# Ramp-rate law for thermochemical reset

A voltage ramp heats a conducting filament until the defects that form it diffuse away. The reset voltage follows from two calculations: how much diffusion halves the defect concentration on the filament axis, and at what voltage the ramp has supplied that much diffusion.

## 1. Premises and conventions

The model rests on six premises.

1. The filament is a long straight cylinder of radius $a$. At time $t=0$ its mobile defects have the uniform concentration $n_0$ inside the cylinder and zero outside. The surrounding oxide is unbounded in the radial direction, and nothing varies along the axis.
2. The defects move by diffusion alone, without drift, thermodiffusion or reaction.
3. The diffusion coefficient is $D(T)=D_0\exp(-E/kT)$, with constant $D_0$ and $E>0$. Here $k$ is Boltzmann's constant and $T$ the absolute temperature.
4. At each instant one temperature $T$ holds throughout the region in which the defects diffuse.
5. The temperature follows the heating power without delay. With a constant electrical resistance $R_{\rm el}$ and a constant thermal resistance $R_{\rm th}$, the power $V^2/R_{\rm el}$ gives
$$T(V)=T_0+cV^2,\qquad c=\frac{R_{\rm th}}{R_{\rm el}},$$
where $T_0>0$ is the base temperature. The coefficient $c$ keeps its value up to the reset point.
6. The voltage magnitude rises from zero as $V=rt$, with a constant ramp rate $r>0$.

The radial coordinate is $\rho$, so that $r$ denotes the ramp rate throughout. **Half-dissolution** means that the concentration on the axis has fallen to $n_0/2$. The voltage at that moment is the reset voltage $V_r$, and the temperature is $T_r=T_0+cV_r^2$.

## 2. How much diffusion is needed

By premises 1, 2 and 4 the concentration obeys

$$\frac{\partial n}{\partial t}=D(T(t))\left(\frac{\partial^2 n}{\partial\rho^2}+\frac1\rho\frac{\partial n}{\partial\rho}\right).$$

The coefficient depends on time but not on position. It can therefore be absorbed into a new clock,

$$s(t)=\int_0^t D(T(t'))\,dt',\qquad \frac{\partial n}{\partial t}=D\,\frac{\partial n}{\partial s}.$$

Dividing by $D$ leaves a diffusion equation with unit coefficient:

$$\frac{\partial n}{\partial s}=\frac{\partial^2 n}{\partial\rho^2}+\frac1\rho\frac{\partial n}{\partial\rho}.$$

The quantity $s$ has the dimension of an area. It measures the accumulated diffusion, whatever the temperature history was.

A unit amount per length, released on a line at $s=0$, spreads as

$$g(\rho,s)=\frac{1}{4\pi s}\,e^{-\rho^2/4s}.$$

This function satisfies the equation above, and its integral over the plane is 1. The concentration on the axis is the sum of the contributions from all points of the initial cylinder. A ring of radius $\rho$ and width $d\rho$ has the area $2\pi\rho\,d\rho$, and all its points lie at distance $\rho$ from the axis. Hence

$$\frac{n(0,s)}{n_0}=\int_0^a\frac{e^{-\rho^2/4s}}{4\pi s}\,2\pi\rho\,d\rho
=\Big[-e^{-\rho^2/4s}\Big]_0^a=1-e^{-a^2/4s}.$$

This expression falls steadily as $s$ grows, so it passes through one half once. Setting it equal to $1/2$ gives $e^{-a^2/4s}=1/2$, and therefore

$$\boxed{\,s_*=\frac{a^2}{4\ln 2}\,}$$

Half-dissolution occurs when the accumulated diffusion reaches $s_*$.

## 3. How much diffusion the ramp supplies

Since $V=rt$, the time element is $dt=dV/r$. The reset condition becomes

$$\frac{J(V_r)}{r}=s_*,\qquad J(V_r)=\int_0^{V_r}D(T(V))\,dV. \tag{1}$$

The integrand is positive and never less than $D(T_0)$. Thus $J$ rises from zero without bound, and equation (1) has one solution $V_r$ for every ramp rate.

To evaluate $J$, measure the exponent from its value at reset:

$$y=\frac{E}{kT}-\frac{E}{kT_r}.$$

At the reset point $y=0$. At the start of the ramp, $y$ has the value $Y=E/kT_0-E/kT_r$. The diffusion coefficient becomes $D(T)=D(T_r)e^{-y}$. Differentiating $y$ with $dT/dV=2cV$ gives

$$\frac{dy}{dV}=-\frac{2EcV}{kT^2},\qquad dV=-\frac{kT^2}{2EcV}\,dy.$$

The minus sign reverses the limits of integration, so

$$J=D(T_r)\int_0^Y e^{-y}\,\frac{kT^2}{2EcV}\,dy. \tag{2}$$

Two dimensionless numbers organise what remains:

$$\varepsilon=\frac{kT_r}{E},\qquad \theta=\frac{T_0}{T_r}<1.$$

From the definition of $y$ it follows that $T=T_r/(1+\varepsilon y)$. From the heating law, $V/V_r=\sqrt{(T-T_0)/(T_r-T_0)}$. With $x=\varepsilon y$, the factor in (2), divided by its value at reset, is

$$h(x)=\frac{T^2}{T_r^2}\frac{V_r}{V}
=(1+x)^{-3/2}\left(\frac{1-\theta}{1-\theta-\theta x}\right)^{1/2}.$$

Equation (2) can now be written without approximation as

$$J=D(T_r)\,\Delta V\,G,\qquad \Delta V=\frac{kT_r^2}{2EcV_r},\qquad G=\int_0^Y e^{-y}h(\varepsilon y)\,dy. \tag{3}$$

The voltage $\Delta V$ is the effective width of the final part of the ramp. The number $G$ depends on $\varepsilon$ and $\theta$ alone.

## 4. The limit of a large activation energy

Let $\varepsilon\to0$ while $\theta$ stays fixed. Write $X=(1-\theta)/\theta$. Then $Y=X/\varepsilon$, which tends to infinity. The integral for $G$ is split at $Y/2$.

**The part far from reset.** For $Y/2\le y\le Y$ the exponential is at most $e^{-Y/2}$. The first factor of $h$ is at most 1, and the second equals $(1-y/Y)^{-1/2}$. This second factor diverges at $y=Y$, where the voltage starts from zero, but its integral is finite:

$$\int_{Y/2}^{Y}\left(1-\frac yY\right)^{-1/2}dy=\sqrt2\,Y.$$

This part of $G$ is therefore at most $\sqrt2\,Y e^{-Y/2}$. Because $Y=X/\varepsilon$, the bound vanishes faster than any power of $\varepsilon$.

**The part near reset.** For $0\le x\le X/2$ the function $h$ is smooth, with $h(0)=1$. Its logarithmic derivative at zero gives

$$h'(0)=-\frac32+\frac{\theta}{2(1-\theta)}=\frac{4\theta-3}{2(1-\theta)}.$$

Taylor's theorem supplies a constant $M$, dependent on $\theta$ alone, such that $|h(x)-1-h'(0)x|\le Mx^2$ on this interval. After multiplication by $e^{-y}$ and integration, the remainder is at most

$$M\varepsilon^2\int_0^\infty y^2e^{-y}\,dy=2M\varepsilon^2.$$

In the two retained terms the upper limit $Y/2$ may be replaced by infinity. The change carries the factor $e^{-Y/2}$ and again vanishes faster than any power of $\varepsilon$. Since $\int_0^\infty e^{-y}dy=\int_0^\infty ye^{-y}dy=1$,

$$G=1+\varepsilon\,\frac{4\theta-3}{2(1-\theta)}+O(\varepsilon^2). \tag{4}$$

To leading order $G=1$. Equations (1) and (3) then give the ramp-rate law:

$$\boxed{\;\frac{D(T_r)\,kT_r^2}{2Ec\,r\,V_r}=\frac{a^2}{4\ln2},\qquad T_r=T_0+cV_r^2\;} \tag{5}$$

The left side is the diffusion coefficient at reset multiplied by the effective time $\Delta V/r$.

## 5. Choosing the correct root

Equation (5) must be solved for $V_r$, which also appears inside $T_r$. Define the left side multiplied by $r$ as a function of voltage,

$$\Lambda(V)=\frac{D(T)\,kT^2}{2EcV},\qquad T=T_0+cV^2.$$

Using $d\ln T/d\ln V=2(1-T_0/T)$, its logarithmic slope is

$$\frac{d\ln\Lambda}{d\ln V}=2\left(1-\frac{T_0}{T}\right)\left(\frac{E}{kT}+2\right)-1.$$

The product on the right is a quadratic function of $1/T$ with a negative leading coefficient, so it is concave. It tends to 4 as $1/T\to0$ and equals 0 at $1/T=1/T_0$. It therefore crosses the value 1 once. Consequently $\Lambda$ first falls with voltage, passes one minimum and then rises.

A root on the falling branch has a negative slope. Written with $\varepsilon$ and $\theta$, this means

$$\frac{\Delta V}{V_r}=\frac{\varepsilon}{2(1-\theta)}>1+2\varepsilon.$$

The effective width would then exceed the whole voltage sweep. That contradicts the integral in (1), because $D(T)\le D(T_r)$ implies $J\le D(T_r)V_r$. The reset voltage is therefore the root on the **rising branch**.

## 6. How the reset voltage depends on ramp rate

The dependence on $r$ follows from equation (1) before any approximation. Write it as $rs_*=J(V_r)$ and differentiate with respect to $r$, with $a$, $T_0$, $c$, $D_0$ and $E$ fixed:

$$s_*=D(T_r)\frac{dV_r}{dr}.$$

Multiplying by $r/(V_rD(T_r))$ and using $rs_*=J=D(T_r)\Delta V\,G$ gives

$$\frac{d\ln V_r}{d\ln r}=\frac{J(V_r)}{V_rD(T_r)}=\frac{\Delta V}{V_r}\,G. \tag{6}$$

This slope is positive, so a faster ramp raises the reset voltage. It is also less than 1, because $D(T)<D(T_r)$ at every voltage below $V_r$. To leading order,

$$\boxed{\;\frac{d\ln V_r}{d\ln r}\simeq\frac{kT_r^2}{2E(T_r-T_0)}\;} \tag{7}$$

At fixed $T_0/T_r$ the slope is proportional to $kT_r/E$ and tends to zero with it. In this sense the reset voltage rises slowly with the ramp rate.

The corresponding temperature change follows from $dT_r=2cV_r\,dV_r$:

$$\frac{dT_r}{d\ln r}=2cV_r^2\,\frac{\Delta V}{V_r}\,G=\frac{kT_r^2}{E}\,G.$$

To leading order, each increase of $r$ by a factor $e$ thus raises the reset temperature at the rate $kT_r^2/E$.

Equation (1) also shows that $a$ and $r$ enter through the product $a^2r$. With the other parameters fixed, doubling the radius changes the reset voltage as much as increasing the ramp rate fourfold.

## 7. Correcting the voltage

Let $V_r$ now denote the root of the leading-order law (5). By (3), the accumulated diffusion at this voltage is $Gs_*$ instead of $s_*$. The missing amount is $(1-G)s_*$. Since $ds/dV=D/r$, a linear step in voltage supplies it when

$$\delta V=\frac{r(1-G)s_*}{D(T_r)}=(1-G)\,\Delta V. \tag{8}$$

The last step uses (5) in the form $rs_*=D(T_r)\Delta V$. Both $1-G$ and $\Delta V/V_r$ are of order $\varepsilon$, so the relative voltage correction is of order $\varepsilon^2$.

## 8. Numerical illustration: a NiO model cell at a raised base temperature

Consider a model cell with a filament embedded in NiO, a base temperature of 400 K and a ramp rate of 1 V/s. The remaining parameters are assumed, so the results belong to this model cell.

| Assumed parameter | Value |
|---|---|
| Filament radius $a$ | 5 nm |
| Activation energy $E$ | 1.2 eV |
| Prefactor $D_0$ | 10⁻³ cm²/s |
| Heating coefficient $c$ | 500 K/V² |

**Step 1: required diffusion.** The threshold is $s_*=a^2/(4\ln2)=$ 9.02 nm².

**Step 2: reset point.** Solving (5) numerically on the rising branch gives the following values.

| Quantity at reset | Value |
|---|---|
| Reset voltage $V_r$ | 0.768 V |
| Reset temperature $T_r$ | 695 K |
| Diffusion coefficient $D(T_r)$ | 200 nm²/s |
| Effective width $\Delta V$ | 45.2 mV |
| Effective time $\Delta V/r$ | 45.2 ms |
| $\varepsilon=kT_r/E$ | 0.0499 |
| $\theta=T_0/T_r$ | 0.575 |

The product of the diffusion coefficient and the effective time reproduces the threshold of step 1.

**Step 3: check against the full ramp integral.** Numerical integration of (1) up to this voltage gives $G=$ 0.966, while the first-order formula (4) gives 0.959. The axis concentration at the leading-order reset voltage is therefore 0.512 $n_0$. Equation (8) raises the voltage by 1.5 mV, to 0.7699 V. Integrating the ramp to the corrected voltage gives an axis concentration of 0.4998 $n_0$.

**Step 4: a ramp ten times faster.** At the original ramp rate, equation (7) gives a logarithmic slope of 0.0588. Holding this slope constant while $r$ rises to 10 V/s predicts a reset voltage of 0.880 V. Solving (5) again at the faster rate gives 0.873 V. In this model cell, a tenfold increase in ramp rate thus raises the leading-order reset voltage by 13.6 percent.

The plot below shows the reset voltage from the leading-order law (5) against the ramp rate, together with the constant-slope extrapolation from 1 V/s, for a base temperature of 400 K and the assumed parameters in the table. The reset voltage rises slowly over the whole range. Towards faster ramps the extrapolation increasingly overestimates the reset voltage given by (5).

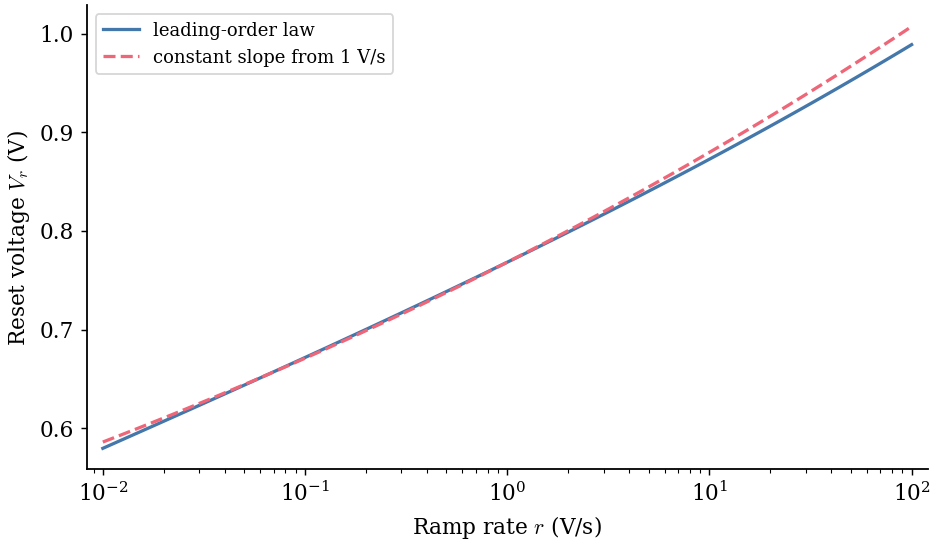

